CHIRAL DOMAIN WALL: SCALES, LIMITS AND CROSSOVERS

1. Set the stage

A flat, spinful, isotropic two-dimensional metal layer pairs electrons k↑ and −k↓. A straight wall along y separates two domains of opposite chirality. With k = kF(cos θ, sin θ), c = cos θ and s = sin θ, take

Δ(x,θ) = Δ₀[f(x)c + is], f(x) = tanh(x/w).

Far right this is Δ₀e^{iθ}; far left it is −Δ₀e^{−iθ}. The profile is imposed, Δ₀ is the gap at the temperature considered, and the vector potential is zero. The band is parabolic with mass m*, and Δ₀ ≪ EF permits the Andreev (linearised) equation.

Define ξ = ħvF/Δ₀, λ = w/ξ and t = kBT/Δ₀. Let K be the magnitude of the momentum along y per length of wall. Dimensional analysis gives

K = ħkF² F(t, λ, Δ₀/EF),

and the Andreev limit sets the last argument to zero.

Pause: will widening the wall shift the chiral branch?

2. The branch and the wall width

For each θ, in Nambu space (k↑, −k↓†),

H = c(−iħvF ∂ₓτz + Δ₀fτx) − Δ₀sτy.

The envelope ψ = [cosh(x/w)]^(−λ) times the spinor (1, −i) cancels the bracket and has τy = −1. Hence

E = Δ₀s = Δ₀ky/kF,

whatever w is. Both θ and π−θ supply this solution, so the wall has two co-moving branches per spin, one for each edge it replaces.

The width does change the envelope. Since ∫e^{qy}(cosh y)^(−2λ)dy is proportional to Γ(λ+q/2)Γ(λ−q/2), two logarithmic derivatives at q = 0 give ⟨x²⟩ = w²ψ₁(λ)/2, with ψ₁ the trigamma function. Therefore

narrow wall, λ ≪ 1: ⟨x²⟩ = ξ²/2 + π²w²/12 + …
wide wall, λ ≫ 1: ⟨x²⟩ = wξ/2 + ξ²/4 + …

The leading forms meet at w = ξ.

Pause: what else happens at w = ξ?

Squaring H gives a Pöschl–Teller well with further levels

Eₙ² = Δ₀²{s² + c²[1 − (1 − n/λ)²]}, 1 ≤ n < λ.

The first appears at w = ξ. In a wide wall, at ky = 0, it lies at E₁ = Δ₀√(2/λ)[1 − 1/(4λ) + …].

3. The momentum: bound states against continuum

Pause: the filled half of the branch carries momentum. Is that the whole answer?

Momentum is ħky times the Nambu fermion number, which equals −½Tr tanh(H/2kBT). With A = ξ∂ₓ + f, c times the bracket in H squares to c²Δ₀²A†A for τy = −1 and c²Δ₀²AA† for τy = +1. The map A multiplies a wave e^{iκx/ξ} by iκ+1 on the right and iκ−1 on the left. The transmission phases of the two sectors thus differ by a w-independent function, and their densities of states differ by −(2/π)/(1+κ²). The fermion number is −q, where

q = ½tanh(Δ₀s/2kBT) − (1/π)∫₀^∞ dκ (Δ₀s/Eκ) tanh(Eκ/2kBT)/(1+κ²),
Eκ = Δ₀√(1+c²κ²).

At T = 0 and 0 < θ < π/2, q = ½ − θ/π. Summing both trajectories at each ky,

K = (2ħkF²/π)∫₀¹ s q ds, and at T = 0, K₀ = ħkF²/(4π) = nₑħ/2,

with nₑ = kF²/(2π). The bound term alone would give nₑħ; the continuum cancels half. The momentum points along −y, and the electric current has magnitude eK/m*.

4. Cold and warm walls

Pause: is the first thermal correction exponential, as for a full gap, or a power?

Expand tanh in Matsubara frequencies and integrate over κ and s:

K/K₀ = 4πt Σₙ₌₀^∞ g(uₙ), uₙ = (2n+1)πt,
g(u) = [√(1+u²) − u]²/√(1+u²) = (1+2u²)/√(1+u²) − 2u.

For t ≪ 1, the Euler–Maclaurin formula gives

K/K₀ = 1 − (2π²/3)t².

The odd part of g is just −2u, so no higher power of t follows. The gapless branch supplies the power.

For t ≫ 1, g = 1/(4u³) − 1/(4u⁵) + …, so

K/K₀ = 7ζ(3)/(8π²t²) − 31ζ(5)/(32π⁴t⁴) + …

The leading forms, 1 and 7ζ(3)/(8π²t²), meet at t = √(7ζ(3)/8)/π = 0.326. The full sum there is K/K₀ = 0.520.

The full sum for K/K₀ is compared with its leading cold and warm forms as t varies, in the Andreev limit and for any w. It lies below both forms and passes smoothly from one to the other around t = 0.326, where they meet.

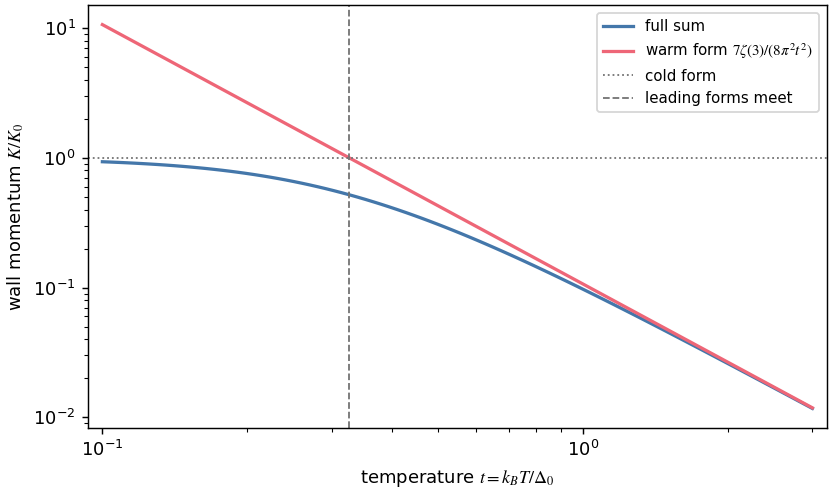

5. From wall to angular momentum

Pause: what changes at a hard, specular edge?

Unfold the reflection π−θ → θ. The kx component reverses and the ky component stays, as at the wall, but each ky now has one unfolded trajectory instead of two. The edge momentum per length is nₑħ/4 at T = 0. For a disc of radius R, with R ≫ ξ and kFR ≫ 1,

|Lz| = R · 2πR · nₑħ/4 = Nħ/2.

6. Raise the chirality

Take a sharp wall with Δ₀e^{imθ} on the right, Δ₀e^{iχ}e^{−imθ} on the left, m ≥ 1 and generic χ. At T = 0 a phase jump γ gives fermion number S(γ), which is γ/2π folded into (−½, ½). The total momentum is proportional to

∫ sin θ cos θ [S(2mθ−χ) + S(2mθ+χ)] dθ, from −π/2 to π/2.

Pause: which Fourier harmonic of S survives?

S(2mθ∓χ) contains the frequencies 2mj with j = 1, 2, …, while sin θ cos θ has frequency 2. For m = 1 the integral is ½cos χ; our wall has χ = π. For m > 1 it is zero. A specular edge has one such term with χ = mπ, so its integrated current vanishes too. Under these premises, any integrated current for m > 1 must come from corrections in Δ₀/EF.

The branches do not vanish: γ sweeps 2πm for each mover, giving m zero-energy crossings of one sense, hence 2m branches per spin at the wall.

7. Heat along the wall

In the Nambu count that includes both spins, each branch is one complex fermion. For m = 1 the two branches contribute the thermal conductance

G = 2(kB²T/h)D(t), D(t) = ∫ x²dx/[4cosh²(x/2)], from −1/t to 1/t.

Its limits are

t ≪ 1: D = π²/3 − 2e^{−1/t}(1/t² + 2/t + 2) + …
t ≫ 1: D = 1/(6t³) − 1/(40t⁵) + …

The leading forms meet at t = (2π²)^(−1/3) = 0.370. As t → 0, G/T = πkB²/(3ħ). This is the difference between two opposite domains, so each has |κxy|/T = πkB²/(6ħ); chirality m multiplies it by |m|.

8. Put in numbers

Consider a model layer at 1 K with assumed kF = 5 nm⁻¹, m*/mₑ = 1, Δ₀ = 0.5 meV and w = 2000 nm.

Pause: is this wall narrow or wide, cold or warm?

Δ₀/EF = 5.25 × 10⁻⁴
ξ = 762 nm
λ = 2.62
root-mean-square branch width = 962 nm
E₁ and E₂ at ky = 0: 0.393 and 0.486 meV
t = 0.172
K/K₀ = 0.813; quadratic cold form: 0.805
electric current = 30.0 μA
G from the two chiral branches = 1.73 × 10⁻¹² W/K

The wall lies on the wide side of w = ξ, with two extra levels, and on the cold side of both thermal crossovers. Changing w alone would move the levels and the envelope, but leave K and the chiral-branch part of G unchanged.